\section*{Oxide growth on silicon at fixed voltage: growth integral and inverse-logarithmic limit}

\subsection*{Problem}

Silicon is oxidized in a plasma at $T=$ 600 K. The voltage across the oxide is held at $V=$ 2 V while the oxide thickness $x$ grows. The film is described by a model with these premises.

\begin{itemize}
\item The field in the oxide is uniform and equals $V/x$.
\item Growth is limited by the entry of singly charged ions into the oxide at one interface. The charge has magnitude $q=e$, and the voltage has the sign that drives the ions into the film.
\item An ion enters by a thermally activated jump over a barrier $W$. The distance from its starting site to the barrier top, measured along the field, is $a$, so that the field lowers the barrier by $qaV/x$. Reverse jumps are left out.
\item Ions wait at the interface with constant areal density $N$ and attempt frequency $\nu$. Each ion that enters adds the volume $v$ to the oxide.
\end{itemize}

The growth rate of the model is therefore
\begin{equation}
\frac{dx}{dt}=Nv\nu\,\exp\!\left[-\frac{W-qaV/x}{k_BT}\right]. \label{rate}
\end{equation}
The time origin is fixed by extending this law down to $x(0)=0$. The model parameters are all assumed:

\begin{center}
\begin{tabular}{lll}
quantity & symbol & assumed value\\ \hline
distance to the barrier top & $a$ & 0.25 nm\\
barrier without field & $W$ & 2.1 eV\\
attempt frequency & $\nu$ & 10¹³ s$^{-1}$\\
areal density of waiting ions & $N$ & 10 nm$^{-2}$\\
oxide volume per ion & $v$ & 0.02 nm$^3$
\end{tabular}
\end{center}

Find
\begin{enumerate}
\item[(a)] the length and the velocity that govern the growth;
\item[(b)] the time at which the oxide is 1.5 nm thick;
\item[(c)] the thickness after 10 s, 100 s and 1000 s, and the slope of $1/x$ against $\ln t$ at these times;
\item[(d)] the jump distance that would be inferred if the first and last of these points were joined by a straight line and the limiting slope were assigned to it;
\item[(e)] the fixed voltage at which 1.5 nm is reached in 10 s.
\end{enumerate}

\subsection*{Results}

Define
\begin{equation}
x_1=\frac{qaV}{k_BT},\qquad u_0=Nv\nu\,e^{-W/k_BT},\qquad y=\frac{x_1}{x},\qquad E_1(y)=\int_y^\infty\frac{e^{-w}}{w}\,dw . \label{defs}
\end{equation}
The rate law becomes $dx/dt=u_0e^{x_1/x}$, and its solution with $x(0)=0$ is
\begin{equation}
u_0t=x\,e^{-x_1/x}-x_1E_1\!\left(\frac{x_1}{x}\right). \label{growth}
\end{equation}
An equivalent form separates the leading behaviour from a correction factor $S$:
\begin{equation}
u_0t=\frac{x^2}{x_1}\,e^{-x_1/x}\,S(y),\qquad S(y)=\int_0^\infty\frac{e^{-r}}{(1+r/y)^2}\,dr . \label{sform}
\end{equation}
The same factor gives the slope of the inverse-logarithmic plot,
\begin{equation}
\frac{d(1/x)}{d\ln t}=-\frac{S(y)}{x_1}, \label{slope}
\end{equation}
and for every $y>0$ it obeys
\begin{equation}
1-\frac2y<S(y)<1-\frac2y+\frac6{y^2},\qquad \frac{y}{y+2}<S(y)<\frac{y+1}{y+3}. \label{bounds}
\end{equation}
Hence $S\to1$ for $x/x_1\to0$, and the plot of $1/x$ against $\ln t$ approaches the slope $-1/x_1$.

The numerical answers for the model are as follows.
\begin{enumerate}
\item[(a)] $x_1=$ 9.67 nm and $u_0=$ 4.59 × 10⁻⁶ nm\,s$^{-1}$.
\item[(b)] The oxide is 1.5 nm thick after 62.8 s.
\item[(c)] The thicknesses are 1.22 nm, 1.59 nm and 2.21 nm. The slopes are $-$0.0840 nm$^{-1}$, $-$0.0799 nm$^{-1}$ and $-$0.0739 nm$^{-1}$, in the same order.
\item[(d)] The inferred jump distance is 0.325 nm instead of 0.25 nm.
\item[(e)] The required voltage is 2.51 V.
\end{enumerate}

\subsection*{Proof of the growth integral}

Separation of variables in $dx/dt=u_0e^{x_1/x}$ gives
\begin{equation}
u_0t=\int_0^x e^{-x_1/s}\,ds . \label{integral}
\end{equation}
The integrand tends to zero as $s\to0^+$, so the integral converges. Integration by parts, with $s$ as the integrated factor and $d(e^{-x_1/s})/ds=(x_1/s^2)e^{-x_1/s}$, yields
\begin{equation}
u_0t=x\,e^{-x_1/x}-x_1\int_0^x\frac{e^{-x_1/s}}{s}\,ds .
\end{equation}
The boundary term at $s=0$ vanishes. In the remaining integral put $w=x_1/s$. Then $ds/s=-dw/w$, the limits $0$ and $x$ become $\infty$ and $x_1/x$, and the integral equals $E_1(x_1/x)$. This proves \eqref{growth}.

For the second form, apply $w=x_1/s$ directly to \eqref{integral}. Since $ds=-x_1\,dw/w^2$,
\begin{equation}
\frac{u_0t}{x_1}=G(y),\qquad G(y)=\int_y^\infty\frac{e^{-w}}{w^2}\,dw=\frac{e^{-y}}{y}-E_1(y). \label{G}
\end{equation}
The shift $w=y+r$ turns this into $G(y)=y^{-2}e^{-y}S(y)$ with the $S$ of \eqref{sform}. Multiplication by $x_1$ and the replacement $y=x_1/x$ give \eqref{sform}.

The function $G$ decreases strictly from $\infty$ at $y\to0^+$ to $0$ at $y\to\infty$. Each time $t>0$ therefore belongs to one thickness, and the thickness increases with time.

\subsection*{Proof of the slope and the bounds}

By the rate law,
\begin{equation}
\frac{d(1/x)}{d\ln t}=-\frac{t}{x^2}\frac{dx}{dt}=-\frac{u_0t\,e^{x_1/x}}{x^2}.
\end{equation}
Insertion of \eqref{sform} for $u_0t$ leaves $-S(y)/x_1$, which is \eqref{slope}.

For the first pair of bounds put $z=r/y>0$. The two identities
\begin{align}
1-(1-2z)(1+z)^2&=3z^2+2z^3,\\
(1-2z+3z^2)(1+z)^2-1&=4z^3+3z^4
\end{align}
have positive right-hand sides. Division by $(1+z)^2$ shows that
\begin{equation}
1-2z<\frac1{(1+z)^2}<1-2z+3z^2 .
\end{equation}
Multiply by $e^{-r}$ and integrate over $r$ from $0$ to $\infty$. With $\int_0^\infty r^ne^{-r}dr=n!$ the result is the first pair in \eqref{bounds}. In terms of the thickness,
\begin{equation}
u_0t=\frac{x^2}{x_1}e^{-x_1/x}\left[1-\frac{2x}{x_1}+\rho\right],\qquad 0<\rho<6\left(\frac{x}{x_1}\right)^2 . \label{asym}
\end{equation}

The second pair follows from two trial functions that vanish at infinity:
\begin{align}
-\frac{d}{dy}\,\frac{e^{-y}}{y(y+2)}&=\frac{e^{-y}}{y^2}\left[1-\frac{2}{(y+2)^2}\right],\\
-\frac{d}{dy}\,\frac{(y+1)e^{-y}}{y^2(y+3)}&=\frac{e^{-y}}{y^2}\left[1+\frac{6}{y(y+3)^2}\right].
\end{align}
The first right-hand side is smaller than $e^{-y}/y^2$ and the second is larger. Integration from $y$ to $\infty$ gives
\begin{equation}
\frac{e^{-y}}{y(y+2)}<G(y)<\frac{(y+1)e^{-y}}{y^2(y+3)},
\end{equation}
and multiplication by $y^2e^y$ completes \eqref{bounds}.

\subsection*{The inverse-logarithmic limit}

The logarithm of \eqref{sform}, with $L=\ln[x_1/(u_0t)]$, reads
\begin{equation}
\frac{x_1}{x}=L-2\ln\frac{x_1}{x}+\ln S\!\left(\frac{x_1}{x}\right). \label{log}
\end{equation}
As $t\to0^+$, $y$ grows without bound while $(\ln y)/y\to0$ and $\ln S\to0$. Thus $yL^{-1}\to1$, and $1/x$ is to leading order $L/x_1$, which is linear in $\ln t$.

A closer estimate keeps the term $2\ln y$ and sets $S=1$. The resulting equation $y_0^2e^{y_0}=x_1/(u_0t)$ is solved by taking its square root and dividing by 2:
\begin{equation}
y_0=2\,W_0\!\left(\frac12\sqrt{\frac{x_1}{u_0t}}\right),\qquad x_0=\frac{x_1}{y_0}, \label{lambert}
\end{equation}
where the Lambert function $W_0$ is the positive solution of $W_0(p)\,e^{W_0(p)}=p$ for $p>0$.

Its error is bounded as follows. Subtraction of \eqref{log} from $y_0+2\ln y_0=L$ gives
\begin{equation}
(y_0-y)+2\ln\frac{y_0}{y}=-\ln S(y).
\end{equation}
The right-hand side is positive because $S<1$, so $y_0>y$. Both terms on the left are then positive, and the bound $S>y/(y+2)$ gives
\begin{equation}
0<y_0-y<\ln\!\left(1+\frac2y\right)<\frac2y . \label{error}
\end{equation}
The estimate $x_0$ is therefore smaller than $x$.

\subsection*{Solution with numbers}

\paragraph{(a) Length and velocity.} The thermal energy is $k_BT=$ 0.05170 eV. The product $qaV$ is 0.500 eV\,nm, and division by $k_BT$ gives $x_1=$ 9.670 nm.

The prefactor $Nv\nu$ is 2.00 × 10¹² nm\,s$^{-1}$. The exponent $W/k_BT$ is 40.62, so that $u_0=$ 4.590 × 10⁻⁶ nm\,s$^{-1}$.

\paragraph{(b) Time to reach the given thickness.} At $x=$ 1.5 nm the ratio is $y=$ 6.447. The two terms of \eqref{growth} are
\begin{itemize}
\item $x\,e^{-x_1/x}=$ 0.0023780 nm,
\item $x_1E_1(x_1/x)=$ 0.0020896 nm.
\end{itemize}
Their difference, 2.884 × 10⁻⁴ nm, divided by $u_0$ gives $t=$ 62.8 s.

The bounds check this value without the exponential integral. The leading factor $(x^2/x_1)e^{-x_1/x}/u_0$ is 80.4 s. Multiplied by $y/(y+2)$ and by $(y+1)/(y+3)$ it gives the lower limit 61.3 s and the upper limit 63.3 s. The two-term bracket $1-2x/x_1$ alone gives 55.4 s, which lies below the solution, as \eqref{asym} requires.

\paragraph{(c) Thickness and slope at given times.} For each time, $G(y)=u_0t/x_1$ is solved for its single root $y$, and $x=x_1/y$. The table also gives the estimate $x_0$ of \eqref{lambert}.

\begin{center}
\begin{tabular}{rrrrr}
$t$ (s) & $y$ & $x$ (nm) & $S(y)$ & $x_0$ (nm)\\ \hline
10 & 7.91 & 1.22 & 0.813 & 1.20\\
100 & 6.09 & 1.59 & 0.773 & 1.54\\
1000 & 4.37 & 2.21 & 0.715 & 2.10
\end{tabular}
\end{center}

Division of $-S$ by $x_1$ gives the slopes listed under Results. The limiting slope is $-1/x_1=-$0.103 nm$^{-1}$. The integrand of $S$ in \eqref{sform} increases with $y$, so $S$ increases with $y$ and decreases with time. The plot of $1/x$ against $\ln t$ falls throughout and becomes less steep as the film thickens.

\paragraph{(d) Jump distance from a straight line.} Let $t_i,x_i$ and $t_f,x_f$ denote the first and last points. Integration of \eqref{slope} over $\ln t$ gives
\begin{equation}
\frac1{x_i}-\frac1{x_f}=\frac{\bar S}{x_1}\ln\frac{t_f}{t_i}, \label{secant}
\end{equation}
where $\bar S$ is the mean of $S$ over $\ln t$. Its value is 0.770, between the values of $S$ at the two end points.

If the slope of the joining line is set equal to $-1/x_1$, the inferred length is
\begin{equation}
x_{1,\mathrm{app}}=\frac{\ln(t_f/t_i)}{1/x_i-1/x_f}=\frac{x_1}{\bar S}.
\end{equation}
This is 12.6 nm, compared with $x_1=$ 9.67 nm. The distance $a$ is proportional to $x_1$ at given $T$, $V$ and $q$. The inferred value is thus $a/\bar S=$ 0.325 nm, too large by 29.9 percent.

The inverse thickness $1/x$ is plotted against time on a logarithmic axis for $T=$ 600 K, $V=$ 2 V and the assumed model parameters, together with a line of the limiting slope $-1/x_1$ drawn from the point at 10 s. The growth law looks almost straight over this range, yet it falls less steeply than the line, and the gap between them widens with time.

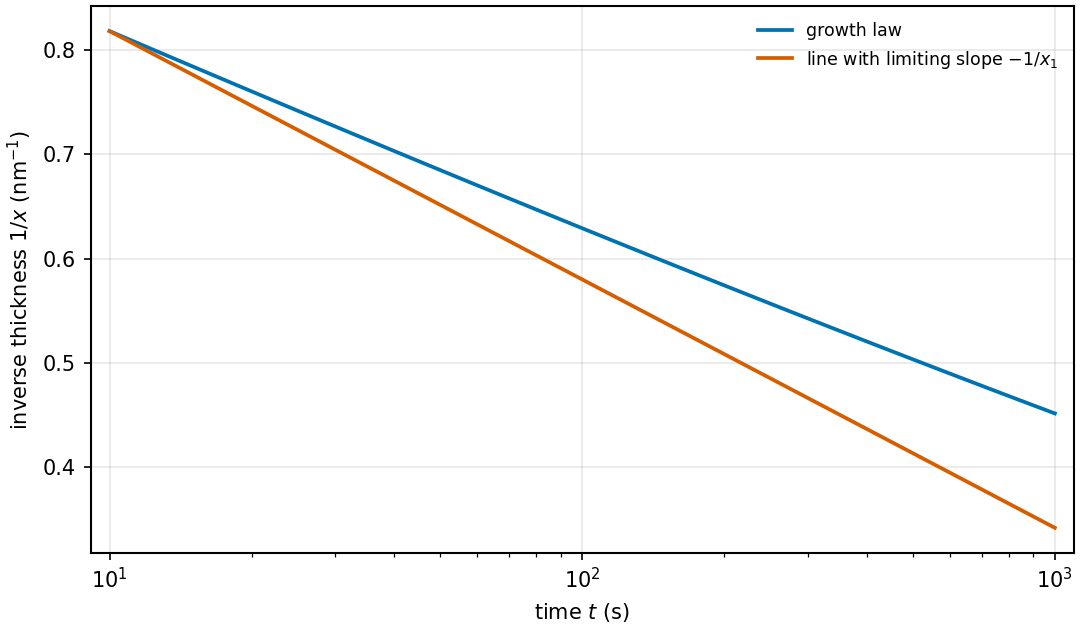

\paragraph{(e) Voltage for a given time.} The velocity $u_0$ does not depend on $V$. Put $s=x/p$ in \eqref{integral} to obtain
\begin{equation}
\frac{u_0t}{x}=\int_1^\infty\frac{e^{-yp}}{p^2}\,dp=e^{-y}-yE_1(y). \label{voltage}
\end{equation}
The integral decreases strictly from 1 to 0 as $y$ runs from 0 to $\infty$. For $0<u_0t<x$ there is one root $y$, and the voltage is
\begin{equation}
V=\frac{y\,k_BT\,x}{qa}.
\end{equation}
With $t=$ 10 s and $x=$ 1.5 nm the left-hand side of \eqref{voltage} is 3.06 × 10⁻⁵. The root is $y=$ 8.099, and $V=$ 2.51 V. An increase of 0.513 V above the original voltage shortens the growth from 62.8 s to 10 s.

\subsection*{Check of the time origin}

The lowered barrier $W-qaV/x$ is positive for $x>x_b$, with
\begin{equation}
x_b=\frac{qaV}{W}=x_1\frac{k_BT}{W}.
\end{equation}
At $V=$ 2 V this thickness is 0.238 nm, below every thickness in the answers. Under the extended law the film passes $x_b$ at the time $t_b=(x_1/u_0)\,G(W/k_BT)=$ 2.80 × 10⁻¹⁵ s.

A film that obeys the same law but starts with thickness $x_b$ at $t=0$ reaches each later thickness earlier by $t_b$. This shift is less than one part in a million of the shortest time considered, 10 s. The choice $x(0)=0$ therefore leaves the printed times unchanged to that accuracy.